# Noise floor of subset digital image correlation

**Conventions.** Lengths are in pixels and intensities in grey levels unless another unit is written. The reference image is $F_i=f(x_i)+a_i$ at the pixels $i$ of a subset. The second image shows the same pattern moved by $u_0$ along $x$, with unchanged brightness and contrast. Its interpolated value at $x_i+u$ is
$$G(x_i+u)=f(x_i+u-u_0)+b_i(u),$$
where $b_i(u)$ is the interpolated camera noise. The camera noise has zero mean and standard deviation $s_n$, and is independent between pixels and between images. Matching minimises
$$Q(u)=\sum_i\,[G(x_i+u)-F_i]^2 .$$
The noise-free gradient is $g_i=\partial f/\partial x$ at $x_i$, and $S=\sum_i g_i^2>0$. "Small noise" means that the displacement error is kept to first order in the noise.

## Comment 1: why noise in the gradient drops out

**Problem.** The matching algorithm differentiates a noisy image. Find the displacement error $e=u-u_0$ to first order, and show where the noise of the gradient goes.

**Solution.** At the minimum near $u_0$, $Q'(u)=0$, so
$$\sum_i\,[G(x_i+u)-F_i]\;G'(x_i+u)=0 .$$
The pattern cancels from the bracket at $u=u_0$. To first order the bracket is therefore $g_ie+b_i-a_i$, with $b_i=b_i(u_0)$. The second factor is $g_i$ plus a first-order term that contains the gradient noise. That term multiplies a bracket which is itself of first order, so their product is of second order and is dropped. What remains is
$$\sum_i g_i\,(g_ie+b_i-a_i)=0,\qquad e=\frac{\sum_i g_i\,(a_i-b_i)}{S}.$$
To leading order $Q''=2S>0$, which confirms a minimum.

## Comment 2: what interpolation does to the noise

**Problem.** For a fractional $u_0$, each $b_i$ mixes the noise of many pixels. Show that ideal interpolation along an unbounded pixel row still gives uncorrelated $b_i$ of variance $s_n^2$.

**Solution.** Let all wavelengths in the pattern be longer than two pixels. By the sampling theorem, interpolation with $\operatorname{sinc}x=\sin(\pi x)/(\pi x)$ then reproduces $f$ without bias. Let $t$ be the fractional part of $u_0$; the whole-pixel part relabels the pixels. With $\beta_m$ the camera noise at pixel $m$,
$$b_i=\sum_m \beta_m\operatorname{sinc}(i+t-m).$$
For $t=0$ this is the noise of a single pixel, and the claim holds. For $0<t<1$, the covariance of two points in the row is
$$\langle b_ib_j\rangle=s_n^2\,(-1)^{i+j}\,\frac{\sin^2\pi t}{\pi^2}\sum_m\frac{1}{(i+t-m)(j+t-m)} .$$

- For $i=j$, the sum is $\pi^2/\sin^2\pi t$, so the variance is $s_n^2$.
- For $i\ne j$, partial fractions turn each term into
$$\frac{1}{i-j}\left[\frac{1}{j+t-m}-\frac{1}{i+t-m}\right].$$
The sum telescopes to zero, because the terms left at both ends vanish.

Different rows do not mix when the motion is along $x$. For motion along both axes, the kernel is a product of two sincs, the covariance factorises into two such sums, and the conclusion stands.

## Comment 3: where the factor $\sqrt2$ comes from

**Problem.** Find the standard deviation $s_u$ of the matched displacement. Then replace the reference by the mean of $M$ frames taken without motion and with independent noise.

**Solution.** The error in Comment 1 has zero mean. By Comment 2 all $a_i$ and $b_i$ are uncorrelated, so variances add:
$$s_u^2=\frac{\sum_i g_i^2\,(s_n^2+s_n^2)}{S^2}=\frac{2s_n^2}{S},\qquad
\boxed{\,s_u=\frac{\sqrt2\,s_n}{\sqrt{\sum_i g_i^2}}\,}$$
The factor of two counts the two noisy images. Averaging the reference changes its noise variance to $s_n^2/M$, so
$$s_u^2=\frac{s_n^2}{S}\left(1+\frac1M\right).$$
As $M\to\infty$, the standard deviation falls to $1/\sqrt2$ of its value at $M=1$. The noise of the single second image remains.

## Comment 4: what "one component" means

**Problem.** Let the vertical displacement be fitted as well. How does the noise of the horizontal one change?

**Solution.** Let $h_i=\partial f/\partial y$, and define $S_{xy}=\sum_i g_ih_i$ and $S_{yy}=\sum_i h_i^2$. The linearised equations for the two errors have the matrix
$$H=\begin{pmatrix}S&S_{xy}\\S_{xy}&S_{yy}\end{pmatrix},$$
taken to be invertible. The covariance matrix of the errors is $2s_n^2H^{-1}$, and its first diagonal element is
$$s_u^2=\frac{2s_n^2}{S-S_{xy}^2/S_{yy}} .$$
The boxed formula thus applies when the vertical displacement is held at its true value, or when $S_{xy}=0$. Otherwise the joint fit is noisier, because part of the horizontal gradient can be imitated by vertical motion.

## Comment 5: the gradient sum of a speckle pattern

**Problem.** Express $S$ through the contrast of a speckle pattern. Take a stationary random pattern of grey-level standard deviation $A$, whose power is spread evenly over all wave vectors with $|\mathbf k|<K=2\pi/\lambda$. Here $\lambda>2$ is the lower limit of the wavelengths. The subset has $N\times N$ pixels.

**Solution.** Differentiation along $x$ multiplies the power at $\mathbf k$ by $k_x^2$. The mean squared gradient is therefore
$$\langle g^2\rangle=\frac{A^2}{\pi K^2}\int_0^{2\pi}\!\!\int_0^K k^2\cos^2\varphi\;k\,dk\,d\varphi=\frac{A^2K^2}{4}=\frac{\pi^2A^2}{\lambda^2}.$$
For a subset whose gradient sum equals its ensemble mean,
$$S=\frac{\pi^2N^2A^2}{\lambda^2},\qquad s_u=\frac{\sqrt2}{\pi}\,\frac{s_n}{A}\,\frac{\lambda}{N}.$$
At fixed $s_n/A$, doubling the side of the subset halves the noise, as does halving $\lambda$ while it stays above two pixels.

## Comment 6: a gradient sum read from a noisy image

**Problem.** $S$ is defined with noise-free gradients. By how much does the sum change on average if it is computed from one noisy image with the derivative of the sinc interpolant?

**Solution.** At a pixel, the derivative of the kernel has weight 0 for the pixel itself and weights of magnitude $1/|m|$ for the pixels at distance $|m|$ in the row. The gradient noise has the variance
$$2s_n^2\sum_{m=1}^{\infty}\frac1{m^2}=\frac{\pi^2s_n^2}{3}.$$
Its product with the true gradient averages to zero, so the mean of the computed sum is
$$\langle S_{\text{raw}}\rangle=S+\frac{\pi^2N^2s_n^2}{3}.$$
Subtracting the last term removes the excess on average. For the speckle model, the relative excess is $\frac{1}{3}(\lambda s_n/A)^2$, independent of the subset size.

## Comment 7: speckle images of a package cross-section

**Problem.** A speckled package cross-section is imaged with 500 nm of surface per pixel, and matched with subsets of 31 × 31 pixels. The model takes an assumed camera noise $s_n$ of 2 grey levels, an assumed speckle contrast $A$ of 40 grey levels and an assumed wavelength limit $\lambda$ of 6 pixels. The vertical displacement is held at its true value, and $S$ equals its ensemble mean. Find

1. the displacement noise floor;
2. its value with a reference averaged over 16 frames;
3. the noise of the normal strain along $x$, from two subsets whose centres lie 0.5 mm apart along $x$, with single frames and equal true displacements.

**Solution.**

1. Comment 5 gives $S$ = 4.22 × 10⁵ (grey levels per pixel)². The boxed formula then gives $s_u$ = 0.00436 pixel, which is 2.18 nm on the cross-section.

2. By Comment 3, this is multiplied by $\sqrt{(1+1/M)/2}$, which leaves 1.59 nm.

3. The strain is the difference of the two displacements divided by the distance $L$ of the centres. The subsets share no pixels, and with equal true displacements Comment 2 makes their noise uncorrelated. The two variances add:
$$s_\varepsilon=\frac{\sqrt2\,s_u}{L},$$
with $s_u$ as a length on the surface. The result is $s_\varepsilon$ = 6.16 × 10⁻⁶. This is the scatter of the strain reading when the true strain between the subsets is zero.

If $S$ were instead read from one noisy image as in Comment 6, it would come out too large on average, by the fraction 0.0300 of its value. These values belong to the assumed speckle and camera model, with small independent noise and interpolation free of bias.

The three lines fall in parallel: doubling the subset side $N$ halves the displacement noise floor, and so does halving the wavelength limit $\lambda$. They show $s_u$ on the cross-section for single frames, with $s_n$ = 2 grey levels, $A$ = 40 grey levels and 500 nm of surface per pixel held fixed. The vertical line marks the subset side used above.

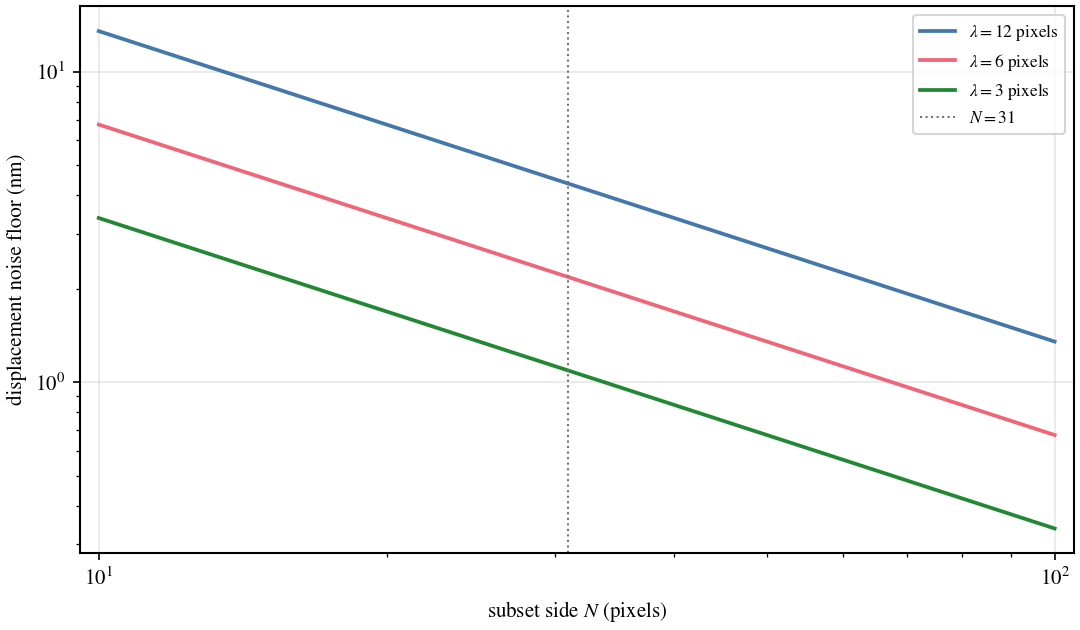

